\section*{Planar force constants of aluminium: scaling and limits}

\subsection*{From crystal to chain}

Take a cubic Bravais crystal of atoms of mass $M$ with harmonic forces. Let $K(\mathbf R)=-\partial^2U/\partial\mathbf u(0)\,\partial\mathbf u(\mathbf R)$ be the $3\times3$ spring matrix to the neighbour at $\mathbf R$. Inversion symmetry makes $K$ symmetric and even in $\mathbf R$, so a plane wave with polarisation $\mathbf e$ obeys
\begin{equation}
M\omega^2\mathbf e=\sum_{\mathbf R\neq0}K(\mathbf R)\,[1-\cos(\mathbf q\cdot\mathbf R)]\,\mathbf e .
\end{equation}

Symmetry fixes $\mathbf e$ on three lines. On $\Delta$ $[100]$ and $\Lambda$ $[111]$, the fourfold or threefold axis separates the longitudinal mode (L) from a degenerate transverse pair (T). On $\Sigma$ $[110]$, the mirrors $z\to-z$ and $x\leftrightarrow y$ give $[110]$ (L), $[1\bar10]$ (T$_1$) and $[001]$ (T$_2$) different parities, so these three decouple.

Now group the atoms into planes of spacing $d$ normal to $\mathbf q$. With $\theta=qd$,
\begin{equation}
M\omega^2=\sum_{n\ge1}\Phi_n(1-\cos n\theta),\qquad
\Phi_n=2\sum_{\hat{\mathbf q}\cdot\mathbf R=nd}\mathbf e\cdot K(\mathbf R)\,\mathbf e .
\end{equation}
The factor 2 counts the planes at $+n$ and $-n$.

\subsection*{Aluminium model}

Assume first-neighbour forces in an fcc crystal of cube edge $a$. For the neighbour $(a/2)(1,1,0)$, symmetry leaves $K_{xx}=K_{yy}=\alpha$, $K_{zz}=\beta$, $K_{xy}=\gamma$ and $K_{xz}=K_{yz}=0$. The spacings are $d=a/2$ on $\Delta$, $a/\sqrt3$ on $\Lambda$ and $a/(2\sqrt2)$ on $\Sigma$.

For a stress-free crystal of density $4M/a^3$, the limit $\theta\to0$ gives the elastic modulus of each branch:
\begin{equation}
C=\frac{2d^2}{a^3}\sum_n n^2\Phi_n .
\end{equation}
On $\Delta$ this modulus is $C_{11}$ (L) or $C_{44}$ (T); on $\Sigma$ (L) it is $(C_{11}+C_{12}+2C_{44})/2$. Hence
\begin{equation}
\alpha=\frac{aC_{11}}4,\quad \beta=\frac{aC_{44}}2-\alpha,\quad \gamma=\frac{a(C_{12}+C_{44})}4 .
\end{equation}

The inputs are $C_{11}=106.75$, $C_{12}=60.41$ and $C_{44}=28.34$ GPa (room temperature, listed by D. N. Blaschke), $M=26.98$ amu and an assumed $a=4.05$ \AA. They give $\alpha=10.8$, $\beta=-5.07$ and $\gamma=8.99$ N/m. The model's planar constants (N/m) and phonon energies at $\theta=\pi$ (meV) are:

\begin{center}
\begin{tabular}{llllll}
Branch & $\Phi_1$ & $\Phi_2$ & $\Phi_1$ value & $\Phi_2$ value & $\hbar\omega(\pi)$\\ \hline
$\Delta$ L & $8\alpha$ & 0 & $86.5$ & 0 & $40.9$\\
$\Delta$ T & $4(\alpha+\beta)$ & 0 & $23.0$ & 0 & $21.1$\\
$\Lambda$ L & $2(2\alpha+\beta+2\gamma)$ & 0 & $69.0$ & 0 & $36.5$\\
$\Lambda$ T & $2(2\alpha+\beta-\gamma)$ & 0 & $15.1$ & 0 & $17.1$\\
$\Sigma$ L & $4(\alpha+\beta)$ & $2(\alpha+\gamma)$ & $23.0$ & $39.6$ & $21.1$\\
$\Sigma$ T$_1$ & $4(\alpha+\beta)$ & $2(\alpha-\gamma)$ & $23.0$ & $3.65$ & $21.1$\\
$\Sigma$ T$_2$ & $8\alpha$ & $2\beta$ & $86.5$ & $-10.1$ & $40.9$
\end{tabular}
\end{center}

At $\theta=\pi$, $M\omega^2=2\Phi_1$. This gives $16\alpha$ and $8(\alpha+\beta)$ at X, and $4(2\alpha+\beta+2\gamma)$ and $4(2\alpha+\beta-\gamma)$ at L.

\subsection*{Dimensionless groups}

The six quantities $\omega,M,\Phi_1,\Phi_2,q,d$ contain three dimensions, leaving three groups: $f=M\omega^2/\Phi_1$, $\theta$ and $r=\Phi_2/\Phi_1$. For $\Phi_1>0$,
\begin{equation}
f=(1-\cos\theta)\,[1+2r(1+\cos\theta)] .
\end{equation}
Stability for all $\theta$ requires $r\ge-1/4$. At fixed elastic constants every $\Phi_n$ scales as $a$, so $\omega\propto\sqrt{a/M}$ at fixed $\theta$.

\subsection*{Long and short waves}

Expanding $f$ at small $\theta$ and taking the root, for $r>-1/4$,
\begin{equation}
\omega\simeq\theta\sqrt{\frac{(1+4r)\Phi_1}{2M}}\,(1-b\theta^2),\qquad b=\frac{1+16r}{24(1+4r)} .
\end{equation}
The correction changes sign at $r=-1/16$. Near the boundary, with $\delta=\pi-\theta$,
\begin{equation}
\omega\simeq\sqrt{\frac{2\Phi_1}{M}}\left[1-\frac{(1-4r)\delta^2}{8}\right].
\end{equation}
This curvature changes sign at $r=1/4$. Beyond that value the maximum moves inside, to $\cos\theta_m=-1/(4r)$, where $f=(1+4r)^2/(8r)$.

Define the crossover $\theta_c$ as the point where the straight acoustic line reaches the branch maximum:
\begin{equation}
\theta_c=\begin{cases}2/\sqrt{1+4r}, & -1/4<r\le1/4,\\ \sqrt{1+1/(4r)}, & r\ge1/4.\end{cases}
\end{equation}

\begin{center}
\begin{tabular}{llll}
$\Sigma$ branch & $r$ & $b$ & $\theta_c$ (rad)\\ \hline
L & $1.72$ & $0.151$ & $1.07$\\
T$_1$ & $0.159$ & $0.0902$ & $1.56$\\
T$_2$ & $-0.117$ & $-0.0688$ & $2.74$
\end{tabular}
\end{center}

In the model, T$_2$ therefore first bends upward from its acoustic line. L peaks at $\theta_m=1.72$ rad with $\hbar\omega=31.7$ meV, above its boundary energy.

The phonon energy $\hbar\omega$ of the three $\Sigma$ branches is plotted against $\theta$ for the model with $C_{11}=106.75$, $C_{12}=60.41$ and $C_{44}=28.34$ GPa, $M=26.98$ amu and $a=4.05$ \AA, together with the straight acoustic line of T$_2$. L passes through its maximum inside the zone and falls to meet T$_1$ at $\theta=\pi$, while T$_2$ first rises above its acoustic line and drops below it only near the boundary.

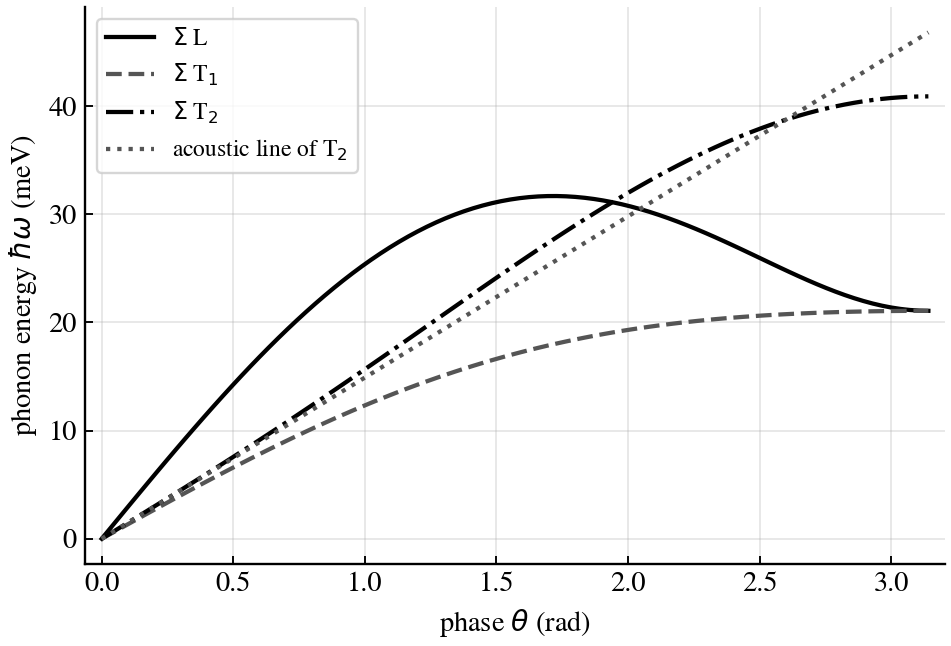

\subsection*{Weak, strong and soft second planes}

For $|r|\ll1$,
\begin{equation}
\omega\simeq\sqrt{\frac{2\Phi_1}{M}}\,\sin\frac\theta2\left[1+2r\cos^2\frac\theta2\right].
\end{equation}
For $r\gg1$ and fixed $0<\theta<\pi$,
\begin{equation}
\omega\simeq\sqrt{\frac{2\Phi_2}{M}}\,\sin\theta\left[1+\frac1{4r(1+\cos\theta)}\right].
\end{equation}
The two terms in the bracket of $f$ are equal at distance $\delta_b=2\arcsin[1/(2\sqrt r)]$ from the boundary, which tends to $1/\sqrt r$ for large $r$. Within this layer $\Phi_1$ takes over. For $\Sigma$ L, $\delta_b=0.781$ rad.

At the soft limit $r=-1/4$, $f=(1-\cos\theta)^2/2\simeq\theta^4/8$, so $\omega\propto\theta^2$. Slightly above it, linear dispersion gives way to quadratic near $\theta_s=2\sqrt{1+4r}$. For T$_2$, $1+4r=2C_{44}/C_{11}=0.531$, so softening means $C_{44}\to0$ at fixed $C_{11}$.

\subsection*{Fourier analysis: how many readings?}

Orthogonality of the cosines inverts a complete branch:
\begin{equation}
\Phi_n=-\frac2\pi\int_0^\pi M\omega^2\cos(n\theta)\,d\theta,\qquad n\ge1 .
\end{equation}
With readings at $\theta_j=j\pi/N$, $j=1,\dots,N$, planes $n$ and $2N-n$ give identical cosines and cannot be separated. For $N=2$ and $Y_j=M\omega^2(\theta_j)$, a range of two planes gives
\begin{equation}
\Phi_1=\frac{Y_2}2,\qquad \Phi_2=\frac{Y_1}2-\frac{Y_2}4 .
\end{equation}
If a third plane acts, the first formula returns $\Phi_1+\Phi_3$, a relative error of $\Phi_3/\Phi_1$, while the second still returns $\Phi_2$. Three readings separate all three constants if no farther plane acts.